Margin comments on a silicon double dot and its Liouvillian

1. Beside the data

A model silicon double dot carries electrons from a left lead through dots 1 and 2 into a right lead. Find its filling rate Γ₁, emptying rate Γ₂, tunnel coupling ħΩ and gate lever arm α, all positive, from the readings below. They are made for this exercise and rounded as data are. The errors are independent standard deviations.

Peak current: I₀ = 107 ± 2 pA
Half width at half maximum in gate voltage: W = 40 ± 1 μV
Decay rate of the current transient at the peak: κ = 2.00 ± 0.04 ns⁻¹
Frequency of that transient: ω/2π = 0.78 ± 0.01 GHz
Mean electron number at the peak: N = 1.4 ± 0.1

The transient starts from empty dots. The other readings belong to the steady state.

2. Beside "linear loss and gain"

For fermion modes cₘ take H = ħ Σ hₘₙ cₘ†cₙ, with h Hermitian, and positive semidefinite rate matrices G⁻ and G⁺, all constant in time. The density operator obeys dρ/dt = Lρ, where

Lρ = −(i/ħ)[H, ρ] + Σ G⁻ₘₙ (cₙρcₘ† − ½{cₘ†cₙ, ρ}) + Σ G⁺ₘₙ (cₘ†ρcₙ − ½{cₙcₘ†, ρ}).

Define X = ih + (G⁺ + G⁻)/2, with eigenvalues xₖ. A star denotes complex conjugation and a dagger the Hermitian conjugate.

3. Beside "quadratic in Liouville-Fock space"

Left and right multiplication commute, so a sign is needed to turn them into fermion operators. With the parity P = (−1)^(Σ cₘ†cₘ), set

aₘρ = cₘρ,  aₘ†ρ = cₘ†ρ,  bₘρ = PρPcₘ†,  bₘ†ρ = PρcₘP.

These maps obey the canonical anticommutation relations, and their vacuum is the empty state |0⟩⟨0|. For even ρ, meaning PρP = ρ,

cₙρcₘ† = aₙbₘρ,  cₘ†ρcₙ = bₙ†aₘ†ρ,  ρcₘ†cₙ = bₙ†bₘρ.

Introduce uₘ = aₘ† + bₘ and vₘ = bₘ† − aₘ. Among u, v, a and b the nonzero anticommutators are {aₘ, uₙ} = {bₘ, vₙ} = δₘₙ, so u and v act as creation operators. Cyclicity of the trace gives tr(uₘρ) = tr(vₘρ) = 0 for any ρ. On substituting a† = u − b and b† = v + a, the constants and the terms aₙbₘ cancel:

L = −Σ Xₘₙ uₘaₙ − Σ X*ₘₙ vₘbₙ + Σ G⁺ₘₙ vₙuₘ.  (1)

4. Beside "the spectrum"

The first two sums in (1) conserve the number of u and v quanta, and the third raises it by two. L is therefore block triangular, and the third sum drops out of its eigenvalues. In a basis that makes X triangular, each occupied u mode contributes −xₖ and each occupied v mode −xₖ*:

λ = −Σₖ (νₖxₖ + ν′ₖxₖ*),  νₖ, ν′ₖ ∈ {0, 1}.  (2)

Each quantum flips the parity of the operator, so even operators have Σ(νₖ + ν′ₖ) even. On odd operators, (1) has the opposite sign to L in the terms cρc† and c†ρc. The similarity transformation ρ → Pρ reverses this sign, so the odd sums in (2) give the remaining eigenvalues of L.

5. Beside "Gaussian"

Take ρ = exp(Σ Cₘₙ vₙuₘ)|0⟩⟨0|. The trace removes every term that contains a u or a v, so tr ρ = 1 and

tr(cₙ†cₘρ) = tr(aₘbₙρ) = Cₘₙ.

This fixes the index order of the correlation matrix C. The pairs vₙuₘ commute with one another, and moving aₙ and bₙ in (1) through the exponential shows that ρ solves the master equation if

dC/dt = G⁺ − XC − CX†.

The steady state is thus the Gaussian with

XC + CX† = G⁺.  (3)

If every Re xₖ is positive, the eigenvalue zero in (2) is simple and this state is unique.

6. Beside "resonant current"

Assume one state per dot, with a single spin and valley, and no interaction between electrons. The left lead fills dot 1, the right lead empties dot 2, and the reverse processes are excluded:

h₁₁ = −h₂₂ = ε/2,  h₁₂ = h₂₁ = Ω,  G⁺ = diag(Γ₁, 0),  G⁻ = diag(0, Γ₂).

A gate voltage V, counted from the peak, sets ħε = αeV and leaves Γ₁, Γ₂ and Ω fixed; e is the elementary charge. X + X† is positive definite, so Re xₖ > 0. Abbreviate

κ = (Γ₁ + Γ₂)/2,  Δ = (Γ₁ − Γ₂)/2,  p = Γ₁Γ₂ = κ² − Δ²,  q = 4Ω².

With the electron flux J = I/e, the entries of (3) read

J = Γ₁(1 − C₁₁) = Γ₂C₂₂ = iΩ(C₁₂* − C₁₂),  C₁₂ = iΩ(C₁₁ − C₂₂)/(κ + iε).

Since C₁₁ − C₂₂ = 1 − 2κJ/p, elimination gives a Lorentzian:

J = 2κΩ²/(ε² + η²),  η² = κ²(p + q)/p.

At its peak,

J₀ = pq/[2κ(p + q)],  N = C₁₁ + C₂₂ = 1 + 2J₀Δ/p.  (4)

For ε = 0 and q > Δ², the eigenvalues of X are (κ ± iω)/2 with ω² = q − Δ². A deviation D of C from its steady value evolves as exp(−Xt) D exp(−X†t). Its exponents are −κ and −κ ± iω, the values of (2) with one u and one v quantum. This identifies κ and ω with the readings.

7. Beside the inversion

The transient supplies the sum of p and q, and (4) then supplies their product:

p + q = S = κ² + ω²,  pq = 2κJ₀S.

Hence p and q are the roots of y² − Sy + 2κJ₀S = 0. The data have ω = 4.90 ns⁻¹ > κ, so q ≥ ω² > κ² ≥ p, and p is the smaller root:

p = S/2 − √(S²/4 − 2κJ₀S),  Ω = ½√(S − p),
Δ = ±√(κ² − p),  Γ₁ = κ + Δ,  Γ₂ = κ − Δ,
α = ħκ√(S/p)/(eW).

A real Δ requires p ≤ κ², that is, I₀ ≤ ½eκω²/S = 137 pA. The data satisfy this and give p = 2.99 ns⁻², q = 25.0 ns⁻² and |Δ| = 1.00 ns⁻¹.

The quantities I₀, W, κ and ω are unchanged when Γ₁ and Γ₂ are exchanged, so the sign of Δ must come from N. Equation (4) predicts N = 1.45 for positive Δ and 0.55 for negative Δ. The first lies within one standard deviation of the reading; the second misses it by 8.5 of them. We take Δ > 0.

The two inferred rates merge with a vertical tangent at 137 pA, the largest peak current that allows a real Δ. The curves show Γ₁ = κ + Δ and Γ₂ = κ − Δ against I₀, with κ = 2.00 ns⁻¹ and ω/2π = 0.78 GHz held fixed. At the reading of 107 pA the rates are well apart, at 3.00 and 0.995 ns⁻¹; nearer the merging point the same error in I₀ would shift them much more.

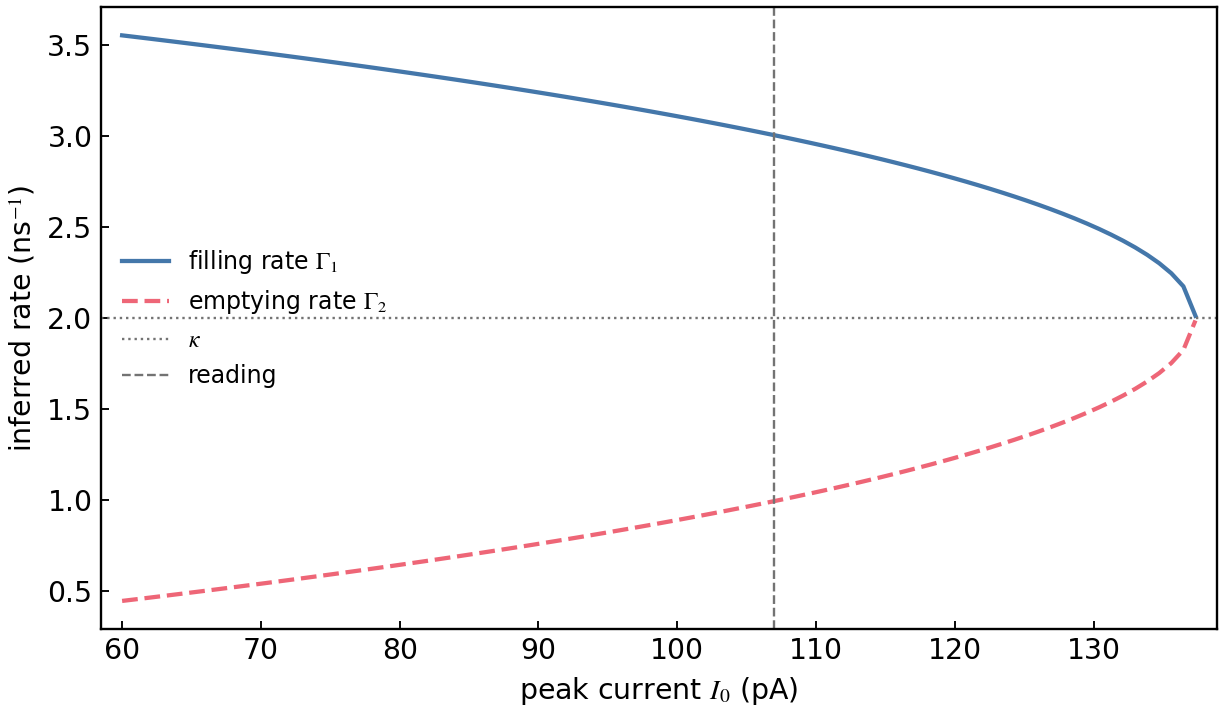

8. Beside the error bars

Work to first order in small changes δ of the data. Differentiating the quadratic equation at y = p, with S − 2p = q − p, and then the other inversion formulas gives

δS = 2κ δκ + 2ω δω,
δp/p = [q(δκ/κ + δI₀/I₀) − p δS/S]/(q − p),
δΩ/Ω = (δS − δp)/(2q),
δΔ = (κ δκ − δp/2)/Δ,  δΓ₁ = δκ + δΔ,  δΓ₂ = δκ − δΔ,
δα/α = δκ/κ + ½(δS/S − δp/p) − δW/W.

The resulting sensitivities ∂ln(parameter)/∂ln(datum), in the order κ, ω, I₀, W, are

Γ₁: 1.45, 0.12, -0.56, 0
Γ₂: -0.35, -0.35, 1.70, 0
Ω: 0.09, 0.97, -0.07, 0
α: 0.59, 0.97, -0.57, −1

Multiplying each by the relative error of its datum and adding in quadrature gives the parameters of the model:

Γ₁ = 3.00 ± 0.09 ns⁻¹
Γ₂ = 0.995 ± 0.033 ns⁻¹
Ω = 2.50 ± 0.03 ns⁻¹
α = 0.101 ± 0.003

More than half of the variance comes from κ for Γ₁, from I₀ for Γ₂, from ω for Ω, and from W for α.

9. Beside the factor 1/Δ

The change δ(Δ²) = 2κ δκ − δp stays finite as Δ → 0, because q − p ≥ ω² − κ² > 0. For equal rates, an error s in Δ² therefore produces an error of order √s in Δ, and linear propagation fails. For unequal rates put r = s/Δ² and expand Δ√(1 + r) = Δ(1 + r/2 − r²/8 + …). The second-order term of this root is r/4 times the first in magnitude. The present data give r = 0.11, so that ratio is 2.8 percent.